## Implantation stress and wafer curvature from relaxation volume

An implanted ion that changes the volume of the crystal around it strains the layer in which it stops. The unimplanted part of the wafer resists this strain, which puts the layer under stress and bends the wafer. The force in the layer and the curvature of the wafer both follow from the fluence and the relaxation volume per ion.

### Premises and conventions

1. The wafer is a plate of uniform thickness $h$, initially flat and free of stress. Its lateral size is much larger than $h$, and no external load acts on it.
2. The wafer is isotropic and linearly elastic, with Young's modulus $E$ and Poisson's ratio $\nu$. Implantation leaves these constants unchanged, so layer and wafer share them. No plastic flow occurs: the accommodation is elastic.
3. The retained fluence $\Phi$ is laterally uniform. The ions have the concentration $n(z)$ at depth $z$ below the implanted face, and $n$ vanishes below a depth $d<h$. Hence
$$\int_0^h n(z)\,dz=\Phi,\qquad \bar z=\frac1\Phi\int_0^h z\,n(z)\,dz ,$$
where $\bar z$ is the mean depth.
4. The relaxation volume $\Delta V$ is the volume change of a traction-free body per retained ion. It includes the contribution of the lattice damage that the ion leaves behind. The contributions of different ions add, and their average strain is isotropic.
5. Strains and slopes are small enough for their squares to be dropped.

Tensile stress and tensile force are positive. Curvature is positive when the implanted face is convex.

### From relaxation volume to free strain

Consider a traction-free piece of material of volume $V$ that contains ions at uniform concentration $n$. It holds $nV$ ions, so by premise 4 its volume grows by $nV\,\Delta V$, and its relative volume change is $n\,\Delta V$.

Let $e$ be the linear strain, equal in all directions. The relative volume change is then $(1+e)^3-1=3e$ to first order. Equating the two expressions gives
$$e(z)=\frac{n(z)\,\Delta V}{3}. \tag{1}$$
This is the free strain: the strain that a thin slice at depth $z$ would take if it were separated from the rest of the wafer.

### Stress in a slice

In the wafer, the total strain of a slice is its free strain plus the elastic strain from Hooke's law:
$$\varepsilon_{xx}=e+\frac{\sigma_{xx}-\nu\sigma_{yy}-\nu\sigma_{zz}}{E}.$$
The two in-plane directions are equivalent, so $\sigma_{xx}=\sigma_{yy}=\sigma(z)$ and $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon(z)$. The faces carry no traction. With the shear stresses zero, equilibrium along $z$ requires $\partial\sigma_{zz}/\partial z=0$, so $\sigma_{zz}$ keeps its surface value of zero throughout. Hooke's law reduces to $\varepsilon=e+(1-\nu)\sigma/E$, or
$$\sigma(z)=M\,[\varepsilon(z)-e(z)],\qquad M=\frac{E}{1-\nu}. \tag{2}$$
The quantity $M$ is the biaxial modulus.

### Force in the layer

First hold the wafer flat at its original lateral size. Then $\varepsilon=0$ at every depth, and (2) with (1) gives
$$\sigma(z)=-\frac{E}{1-\nu}\,\frac{n(z)\,\Delta V}{3}.$$
The force per unit width is the integral of this stress over depth. Since $n$ integrates to $\Phi$,
$$F=\int_0^h\sigma\,dz=-\frac{E}{1-\nu}\,\frac{\Phi\,\Delta V}{3}. \tag{3}$$
The shape of the depth profile has dropped out. For $\Delta V>0$ the force is negative, so the layer is in compression.

### Strain of the released wafer

Now remove the external restraint. Let $s=h/2-z$ be the distance from the mid-plane, positive towards the implanted face. Away from the rim the strains depend on $s$ alone and the shear strains vanish. The compatibility condition
$$\frac{\partial^2\varepsilon_{xx}}{\partial s^2}+\frac{\partial^2\varepsilon_{ss}}{\partial x^2}=2\,\frac{\partial^2\varepsilon_{xs}}{\partial x\,\partial s}$$
then becomes $d^2\varepsilon/ds^2=0$. The in-plane strain is therefore linear in $s$:
$$\varepsilon(s)=\varepsilon_0+\kappa s. \tag{4}$$

The meaning of $\kappa$ follows from the displacements
$$u_x=(\varepsilon_0+\kappa s)x,\qquad u_y=(\varepsilon_0+\kappa s)y,\qquad u_s=-\frac{\kappa}{2}(x^2+y^2)+g(s),$$
with $g'(s)=\varepsilon_{ss}$. They reproduce (4), and their shear strain is $\varepsilon_{xs}=\tfrac12(\kappa x-\kappa x)=0$, as required; the same holds for $\varepsilon_{ys}$. The mid-plane becomes a shallow bowl of curvature $\kappa$. For $\kappa>0$ its centre is displaced towards the implanted face, which is therefore convex.

### Balance of force and moment

The released wafer carries no net force and no net bending moment:
$$\int_{-h/2}^{h/2}\sigma\,ds=0,\qquad \int_{-h/2}^{h/2}\sigma\,s\,ds=0.$$
The stresses remaining on the rim then have zero resultant force and moment. By Saint-Venant's principle, the traction-free rim alters the solution appreciably within a distance of order $h$ from the rim, and the interior follows (4).

Insert (2) and (4) into the force balance. The term in $\kappa$ is odd in $s$ and integrates to zero, which leaves
$$M\left(\varepsilon_0h-\frac{\Phi\,\Delta V}{3}\right)=0
\quad\Longrightarrow\quad
\varepsilon_0=\frac{\Phi\,\Delta V}{3h}. \tag{5}$$

In the moment balance the term in $\varepsilon_0$ is odd and vanishes. With $\int_{-h/2}^{h/2}s^2\,ds=h^3/12$,
$$M\left(\kappa\,\frac{h^3}{12}-\int_{-h/2}^{h/2}e\,s\,ds\right)=0.$$
The remaining integral follows from (1) and the definition of the mean depth:
$$\int_{-h/2}^{h/2}e\,s\,ds=\frac{\Delta V}{3}\int_0^h n(z)\left(\frac h2-z\right)dz=\frac{\Phi\,\Delta V}{3}\left(\frac h2-\bar z\right).$$
Solving for the curvature gives
$$\kappa=\frac{2\Phi\,\Delta V}{h^2}\left(1-\frac{2\bar z}{h}\right). \tag{6}$$
For a layer that is shallow compared with the wafer, $\bar z/h\to0$ and
$$\boxed{\;\kappa=\frac{2\Phi\,\Delta V}{h^2}\;} \tag{7}$$

The modulus $M$ multiplies every term of both balances, so it cancels. A stiffer layer pushes harder, and an equally stiffer wafer resists the push in the same proportion. Expressed through the force (3), the shallow-layer result reads
$$\kappa=-\frac{6F}{Mh^2},$$
which is Stoney's relation in the present sign convention.

### Volume check

The volume change of the released wafer provides a check on (5). Hooke's law for the normal direction gives $\varepsilon_{ss}=e-2\nu\sigma/E$. The volume change per unit area is therefore
$$\int_{-h/2}^{h/2}(2\varepsilon+\varepsilon_{ss})\,ds
=2\varepsilon_0h+\frac{\Phi\,\Delta V}{3}-\frac{2\nu}{E}\int_{-h/2}^{h/2}\sigma\,ds .$$
The last integral vanishes by force balance, and (5) turns the first term into $2\Phi\,\Delta V/3$. The sum is $\Phi\,\Delta V$, as the definition of the relaxation volume requires for a traction-free body.

### Force remaining after release

Equation (3) gives the force while the wafer is held flat. Release strains the layer and changes this force. Integrating (2) from the implanted face to the depth $d$ gives
$$F_{\rm rel}=F+M\int_0^d\left[\varepsilon_0+\kappa\left(\frac h2-z\right)\right]dz
=F+M\left[\varepsilon_0d+\frac{\kappa d(h-d)}{2}\right].$$
Substituting (5) and (6), and using $M\Phi\,\Delta V/3=-F$, gives
$$F_{\rm rel}=F\left[1-\frac dh-\frac{3d}{h}\left(1-\frac dh\right)\left(1-\frac{2\bar z}{h}\right)\right]. \tag{8}$$
To first order in $d/h$ the bracket is $1-4d/h$. The held-flat force and the force after release thus agree in the limit $d/h\to0$.

Relative layer depth $d/h$ is varied in the plot, which shows the remaining force $F_{\rm rel}/F$ and the curvature (6) divided by its shallow-layer value (7), with the mean depth kept at $\bar z=d/2$. Both ratios start at 1, but the force falls off much faster than the curvature as the layer deepens. The first-order line follows the force at small $d/h$ and then drops below it.

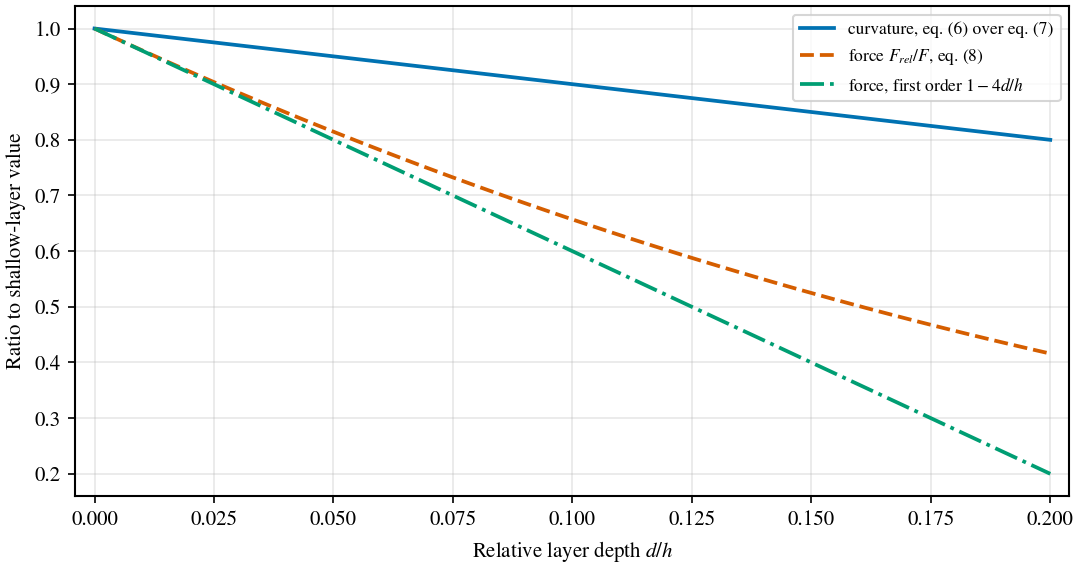

In the same limit, (5) and (7) give $\varepsilon=0$ at $s=-\varepsilon_0/\kappa=-h/6$. In the unimplanted part of the wafer, where $e=0$, the stress therefore vanishes at a depth of $2h/3$ below the implanted face.

### Where equal elastic constants enter

Suppose instead that the layer, of thickness $d$, has the biaxial modulus $M_f$ and the wafer beneath it has $M_s$. The free strain acts in the layer, so its force in the held-flat state is $-M_f\Phi\,\Delta V/3$. To leading order in $d/h$, the stiffness against bending is that of the wafer, $M_sh^3/12$, and the layer force acts at the distance $h/2$ from the mid-plane. The moment balance becomes
$$M_s\,\kappa\,\frac{h^3}{12}=M_f\,\frac{\Phi\,\Delta V}{3}\,\frac h2
\quad\Longrightarrow\quad
\kappa=\frac{M_f}{M_s}\,\frac{2\Phi\,\Delta V}{h^2}. \tag{9}$$
For $M_f=M_s$ this returns (7). The independence from the modulus thus rests on premise 2. If implantation changes the biaxial modulus of the layer, the ratio $M_f/M_s$ remains.

### Illustration: hydrogen-implanted lithium niobate as an isotropic model

Take a model wafer that represents hydrogen-implanted lithium niobate by an isotropic solid. The wafer is 0.5 mm thick and 100 mm in diameter, and it retains a hydrogen fluence of 5 × 10¹⁶ cm$^{-2}$. The assumed parameters are a relaxation volume of 3 Å$^3$ per ion, a Young's modulus of 200 GPa, a Poisson's ratio of 0.25 and a layer depth $d$ of 1000 nm. The assumed concentration profile is
$$n(z)=\frac{6\Phi\,z(d-z)}{d^3}\quad(0\le z\le d),$$
which integrates to $\Phi$ and has the mean depth $\bar z=d/2$. The results below belong to this model.

**Free expansion.** The added volume per unit area, $\Phi\,\Delta V$, is 1.50 nm. The concentration peaks at $3\Phi/(2d)$, so by (1) the largest free strain is $\Phi\,\Delta V/(2d)$, or 7.50 × 10⁻⁴.

**Force and stress.** The biaxial modulus is 267 GPa. Equation (3) gives a force per width of −133 N/m, and the peak stress in the held-flat state is −200 MPa. Both are compressive. By (8), release reduces the magnitude of the layer force by the fraction 0.00798.

**Curvature.** The shallow-layer result (7) gives 0.01200 m$^{-1}$. Equation (6), which includes the mean depth, gives 0.01198 m$^{-1}$, corresponding to a radius of curvature of 83.5 m. The implanted face is convex.

**Bow.** For a wafer of radius $a$, the centre stands above the rim by $b=\kappa a^2/2$, which is 0.0150 mm here.

**Check of the small-slope premise.** The slope at the rim is $\kappa a$. The dropped strain term is half its square, $\kappa^2a^2/2$, while the bending strain at the face is $\kappa h/2$. Their ratio is $\kappa a^2/h=2b/h$, or 0.0599, which is below one tenth.

Doubling the assumed Young's modulus of both layer and wafer would double the force and the stress, and would leave the curvature and the bow unchanged.